\section*{Solution key: quantisation noise of a second-order electromechanical sigma-delta loop}

\textbf{Conventions.} The displacement $z$ of the proof mass is measured relative to the chip. The input $a$ is minus the acceleration of the chip along the sense axis, so that $ma$ is the inertial force on a proof mass $m$ in the frame of the chip. The feedback force is $-mu$. It depends on the digital output alone, and that output is expressed as the acceleration $u$ which it commands. Time dependence is $e^{i\omega t}$, so $s=i\omega$. Spectral densities are one-sided in angular frequency: the integral of a density over $\omega\ge 0$ is the variance. The signal band is $0\le\omega\le W$.

\subsection*{Problem 1: the mechanical filter (4 marks)}

The proof mass has resonance frequency $\omega_0$ and quality factor $Q$, with viscous damping and a linear spring. Find the ratio of net acceleration to displacement, its squared modulus, and the frequency at which this modulus is smallest when $Q>1/\sqrt2$.

\textbf{Solution.} Newton's second law divided by $m$ reads
\begin{equation}
\ddot z+\frac{\omega_0}{Q}\,\dot z+\omega_0^2 z=a-u .
\end{equation}
For harmonic motion this becomes $D(s)\,z=a-u$ with
\begin{equation}
D(s)=s^2+\frac{\omega_0}{Q}s+\omega_0^2 .
\label{D}
\end{equation}
At $s=i\omega$ the real part is $\omega_0^2-\omega^2$ and the imaginary part is $\omega\omega_0/Q$. The sum of their squares is
\begin{equation}
|D|^2=\omega_0^4-\beta\,\omega_0^2\omega^2+\omega^4,
\qquad \beta=2-\frac{1}{Q^2}.
\label{D2}
\end{equation}
Completing the square in $\omega^2$ gives
\begin{equation}
|D|^2=\left(\omega^2-\frac{\beta}{2}\omega_0^2\right)^2
+\omega_0^4\left(\frac{1}{Q^2}-\frac{1}{4Q^4}\right).
\end{equation}
For $Q>1/\sqrt2$ the coefficient $\beta$ is positive, and the minimum lies at $\omega=\omega_0\sqrt{\beta/2}$. At $\omega=\omega_0$ itself $|D|^2=\omega_0^4/Q^2$, which is $1/Q^2$ times its value at zero frequency.

\subsection*{Problem 2: signal and error in the loop (4 marks)}

The displacement passes through a pick-off and a compensator, which deliver $v=G\,C(s)\,z$ to the quantiser. Here $C(0)=1$, and $G$ has the unit of a squared angular frequency. The quantiser adds an error $e$, so $u=v+e$. Treat the loop as linear and continuous in time. Find $u$ in terms of $a$ and $e$, and its form at high loop gain.

\textbf{Solution.} Insert $z=(a-u)/D$ into $u=GCz+e$ and define the loop gain $L=GC/D$. Then $u=L(a-u)+e$, and solving for $u$ gives
\begin{equation}
u=\frac{L}{1+L}\,a+\frac{1}{1+L}\,e .
\label{loop}
\end{equation}
The signal and the error enter at different points of the loop and therefore have different transfer functions. When $|L|\gg1$ throughout the band, the first factor tends to 1 and the second to $1/L$:
\begin{equation}
u\simeq a+\frac{D}{GC}\,e .
\label{high}
\end{equation}
The output reproduces the acceleration, and the error is multiplied by the inverse of the mechanical response. The mechanical filter thus shapes the noise: where the mass responds strongly, the error is suppressed strongly.

\subsection*{Problem 3: the lead compensator (6 marks)}

Take $C(s)=1+s/\omega_z$ and $Q>1/\sqrt2$.
(a) Find the damping ratio of the closed loop.
(b) Choose $\omega_z$ so that this ratio is $1/\sqrt2$.
(c) For this choice find the squared error transfer function, and show that the compensator becomes flat in band as $G$ grows.

\textbf{Solution.} (a) The error transfer function is $D/(D+GC)$. Its denominator is
\begin{equation}
D+GC=s^2+\left(\frac{\omega_0}{Q}+\frac{G}{\omega_z}\right)s+\Omega^2,
\qquad \Omega^2=\omega_0^2+G .
\end{equation}
Comparison with $s^2+2\zeta\Omega s+\Omega^2$ yields
\begin{equation}
\zeta=\frac{1}{2\Omega}\left(\frac{\omega_0}{Q}+\frac{G}{\omega_z}\right).
\label{zeta}
\end{equation}
Without lead, $\omega_z\to\infty$, the damping ratio is $\omega_0/(2Q\Omega)$. It falls when either $Q$ or $G$ is raised. The lead term supplies damping electrically.

(b) Setting $2\zeta=\sqrt2$ in (\ref{zeta}) gives
\begin{equation}
\omega_z=\frac{G}{\sqrt2\,\Omega-\omega_0/Q}.
\label{wz}
\end{equation}
The denominator is positive, because $\Omega>\omega_0$ and $\sqrt2>1/Q$.

(c) At $s=i\omega$ the squared modulus of the denominator is
\begin{equation}
(\Omega^2-\omega^2)^2+2\Omega^2\omega^2=\Omega^4+\omega^4 .
\end{equation}
The terms in $\omega^2$ cancel, and
\begin{equation}
\left|\frac{1}{1+L}\right|^2=\frac{|D|^2}{\Omega^4+\omega^4}.
\label{ntf}
\end{equation}
From (\ref{wz}), $\omega_z>G/(\sqrt2\,\Omega)$. Inside the band this bounds the rise of the compensator:
\begin{equation}
|C|^2-1=\frac{\omega^2}{\omega_z^2}<\frac{2\Omega^2W^2}{G^2}.
\end{equation}
For fixed $\omega_0$ and $W$ the bound tends to zero as $G\to\infty$, since $\Omega^2/G\to1$. High loop gain and a flat compensator are then reached together, and (\ref{ntf}) tends to $|D|^2/G^2$, in agreement with (\ref{high}) at $C=1$.

\subsection*{Problem 4: density of the quantisation error (3 marks)}

The output levels are spaced by $\Delta$, and the quantiser samples at the rate $f_s$. Assume that the error is uniformly distributed over one step, has zero mean, is uncorrelated with the input and between samples, and that the quantiser is not overloaded. Find the density of $e$ for $0\le\omega\le\pi f_s$.

\textbf{Solution.} The variance of the uniform distribution is
\begin{equation}
\langle e^2\rangle=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}y^2\,dy=\frac{\Delta^2}{12}.
\end{equation}
Errors that are uncorrelated between samples have a constant density up to half the sampling rate, which is the angular frequency $\pi f_s$. The constant follows from the variance:
\begin{equation}
S_e=\frac{\Delta^2}{12\pi f_s}.
\label{Se}
\end{equation}

\subsection*{Problem 5: integrated noise (4 marks)}

Combine the white error with high loop gain and $C=1$ in band. Find the noise variance $\sigma^2$ of the output between 0 and $W\le\pi f_s$. State how it changes if $f_s$ is doubled at fixed $G$ and $W$.

\textbf{Solution.} The output density is $S_e|D|^2/G^2$. Term by term, (\ref{D2}) integrates to
\begin{equation}
\sigma^2=\frac{S_e}{G^2}\left[\omega_0^4W-\left(2-\frac1{Q^2}\right)\frac{\omega_0^2W^3}{3}+\frac{W^5}{5}\right].
\label{main}
\end{equation}
With $x=W/\omega_0$ the bracket equals $\omega_0^5P(x)$, where
\begin{equation}
P(x)=x-\frac{\beta x^3}{3}+\frac{x^5}{5}.
\label{P}
\end{equation}
$P(x)$ is positive for $x>0$, because it is the integral of a squared modulus. Doubling $f_s$ halves $S_e$ and leaves the bracket unchanged, so the variance is halved whatever the ratio $W/\omega_0$. 

\subsection*{Problem 6: halving the band, limiting cases (5 marks)}

A uniform quantiser with range $A$ and $2^B$ levels has the step $A/2^B$. Define the resolution of the loop as the $B$ for which such a quantiser has the rms error $\sigma$. Find the number of bits gained by halving $W$ at fixed $A$, $f_s$, $G$, $\omega_0$ and $Q$. Give its limits far below and far above resonance, with the first corrections.

\textbf{Solution.} The definition reads $\sigma=A/(2^B\sqrt{12})$, hence $B=\log_2[A/(\sqrt{12}\,\sigma)]$. The gain is the logarithm of the ratio of rms errors:
\begin{equation}
b(x)=\frac12\log_2 R(x),\qquad R(x)=\frac{P(x)}{P(x/2)} .
\label{b}
\end{equation}
The halved band has
\begin{equation}
P(x/2)=\frac x2-\frac{\beta x^3}{24}+\frac{x^5}{160}.
\end{equation}
For $x\ll1$ the linear terms dominate. With the next terms kept,
\begin{equation}
R\simeq2\,\frac{1-\beta x^2/3}{1-\beta x^2/12}\simeq2\left(1-\frac{\beta x^2}{4}\right),
\qquad b\to\frac12 .
\label{low}
\end{equation}
For $x\gg1$ the fifth powers dominate, and
\begin{equation}
R\simeq32\,\frac{1-5\beta/(3x^2)}{1-20\beta/(3x^2)}\simeq32\left(1+\frac{5\beta}{x^2}\right),
\qquad b\to\frac52 .
\label{up}
\end{equation}
The second limit requires $\omega_0\ll W$ together with $W^2\ll G$, so that the loop gain remains high up to the band edge. Far below resonance the spring makes the error transfer constant, and the loop gains no more than plain averaging of white noise. Far above resonance the mass acts as a double integrator, and the output density grows as $\omega^4$.

For $\beta>0$ the first correction lowers $b$ in (\ref{low}) and raises it in (\ref{up}). The gain therefore does not climb steadily from one limit to the other.

\subsection*{Problem 7: halving the band near resonance (6 marks)}

For $Q>1/\sqrt2$ find
(a) the bands for which halving gains more than half a bit, and those for which it gains more than $5/2$ bits;
(b) the positions of the smallest and the largest gain.

\textbf{Solution.} (a) A gain above half a bit means $R>2$. Since $P(x/2)>0$, the sign of $R-2$ is that of
\begin{equation}
P(x)-2P(x/2)=\frac{x^3}{16}\left(3x^2-4\beta\right).
\end{equation}
The linear terms have cancelled. Likewise the sign of $R-32$ is that of
\begin{equation}
P(x)-32P(x/2)=x\left(\beta x^2-15\right),
\end{equation}
where the fifth powers have cancelled. The two conditions are
\begin{equation}
b>\frac12:\; W>\omega_0\sqrt{\frac{4\beta}{3}},\qquad
b>\frac52:\; W>\omega_0\sqrt{\frac{15}{\beta}} .
\label{cross}
\end{equation}

(b) Differentiation of the quotient gives
\begin{equation}
P(x/2)^2\,\frac{dR}{dx}=-\frac{\beta x^3}{80}\left(x^4-\frac{30}{\beta}x^2+20\right).
\end{equation}
The bracket is quadratic in $x^2$ and vanishes at
\begin{equation}
x_\pm^2=\frac{15\pm\sqrt{15^2-20\beta^2}}{\beta}.
\label{ext}
\end{equation}
Because $0<\beta<2$, the root is real and both solutions are positive. The derivative is negative below $x_-$, positive between $x_-$ and $x_+$, and negative beyond. Thus $b$ falls from $1/2$ to its minimum at $x_-$, rises to its maximum at $x_+$, and then decreases towards $5/2$.

\subsection*{Problem 8: the best resonance frequency for a given band (3 marks)}

Keep $W$, $G$, $f_s$ and $Q>1/\sqrt2$ fixed in (\ref{main}). Find the $\omega_0$ that minimises the noise, and the bits gained relative to $\omega_0\to0$.

\textbf{Solution.} The bracket in (\ref{main}) is a quadratic function of $\omega_0^2$ with positive leading coefficient $W$. Its derivative vanishes at
\begin{equation}
\omega_0^2=\frac{\beta W^2}{6},
\label{opt}
\end{equation}
where the bracket equals $W^5\left(1/5-\beta^2/36\right)$. For $\omega_0\to0$ it equals $W^5/5$. The gain is
\begin{equation}
\frac12\log_2\frac{1/5}{1/5-\beta^2/36}.
\end{equation}
In the limit $Q\to\infty$, $\beta=2$: the best resonance lies at $W/\sqrt3$ and the noise power is reduced to $4/9$. The minimum of the error transfer then sits inside the band.

\subsection*{Problem 9: a vacuum SOI sensor (10 marks)}

A silicon-on-insulator (SOI) sensor in vacuum has $Q=$ 50 and a lead compensator. The model assumes a resonance at 1 kHz, a static loop gain $g=G/\omega_0^2$ of 4000, a sampling rate of 2 MHz and a step $\Delta$ of 1 m/s$^2$. The premises of Problems 2 and 4 hold.
(a) Place the zero for a damping ratio of $1/\sqrt2$.
(b) Tabulate the rms noise and the gain from halving for band edges of 0.1, 1, 2, 4 and 20 kHz.
(c) Locate the turning points of the gain.
(d) Find the share of the damping term in the noise power at $W=\omega_0$.
(e) Test the high-gain result at the widest band.
(f) Find the best resonance frequency for the 2 kHz band.

\textbf{Solution.} (a) Without lead the damping ratio would be 1.58 × 10⁻⁴. Divided by $\omega_0$, equation (\ref{wz}) reads
\begin{equation}
\frac{\omega_z}{\omega_0}=\frac{g}{\sqrt{2(1+g)}-1/Q},
\end{equation}
which places the zero at 44.7 kHz.

(b) Equations (\ref{Se}), (\ref{main}) and (\ref{P}) combine to
\begin{equation}
\sigma=\frac{\Delta}{g}\sqrt{\frac{\omega_0P(x)}{12\pi f_s}} .
\end{equation}
With $b(x)$ from (\ref{b}) the values are as follows.

\begin{center}
\begin{tabular}{rrr}
$W/2\pi$ (kHz) & $\sigma$ ($\mu$m/s$^2$) & gain from halving $W$ (bits)\\ \hline
0.1 & 0.719 & 0.496\\
1 & 1.67 & 0.167\\
2 & 4.00 & 1.26\\
4 & 29.4 & 2.88\\
20 & 1820 & 2.52
\end{tabular}
\end{center}

(c) Equation (\ref{ext}) puts the smallest gain, 0.105 bit, at a band edge of 1.22 kHz, and the largest, 2.89 bits, at 3.68 kHz. By (\ref{cross}) the gain exceeds half a bit above 1.63 kHz and $5/2$ bits above 2.74 kHz. Halving a band that ends near the resonance removes a region in which the error is already suppressed, which is why it gains so little there.

The gain $b$ from halving the band is plotted against the band edge $W/2\pi$ before halving, from (\ref{b}) with $Q=$ 50 and the resonance at 1 kHz. It dips below the limit $1/2$ around the resonance, climbs steeply past $5/2$, and then falls back towards that upper limit.

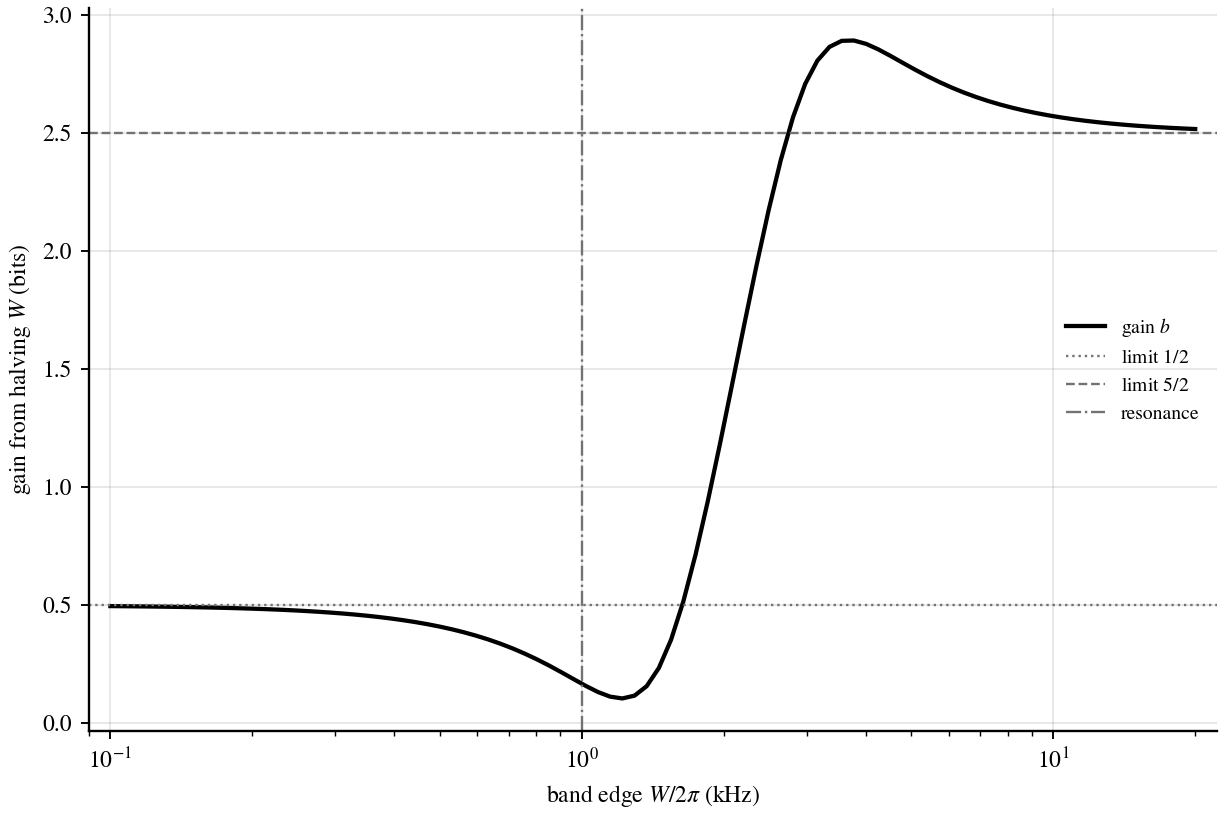

(d) The damping contributes $x^3/(3Q^2)$ to $P(x)$. At $x=1$ its share of the noise power is 0.0250 per cent. This is the fraction that would vanish for $Q\to\infty$ at fixed $\omega_0$ and $G$.

(e) At 20 kHz the loop gain has the modulus 11.0. Integrating $|1/(1+L)|^2$ with the full lead compensator gives a noise power that is 0.9940 times the value from (\ref{main}). Equation (\ref{ntf}) requires this ratio to lie between
\begin{equation}
\frac{g^2}{(1+g)^2+x^4}\quad\mbox{and}\quad\frac{g^2}{(1+g)^2},
\end{equation}
that is, between 0.9896 and 0.9995, and it does. With the full loop the gain from halving this band is 2.51 bits, against 2.52 bits in the table.

(f) Equation (\ref{opt}) gives 1.15 kHz. Moving the resonance there at fixed $G$ and $Q$ would gain 0.0542 bit over the assumed 1 kHz.

For this model sensor, halving the band gains 0.496 bit at the lowest band edge in the table and 2.52 bits at the highest. The limits $1/2$ and $5/2$ belong to bands far from the resonance on either side, and between them the gain passes through the minimum and the maximum found in (c).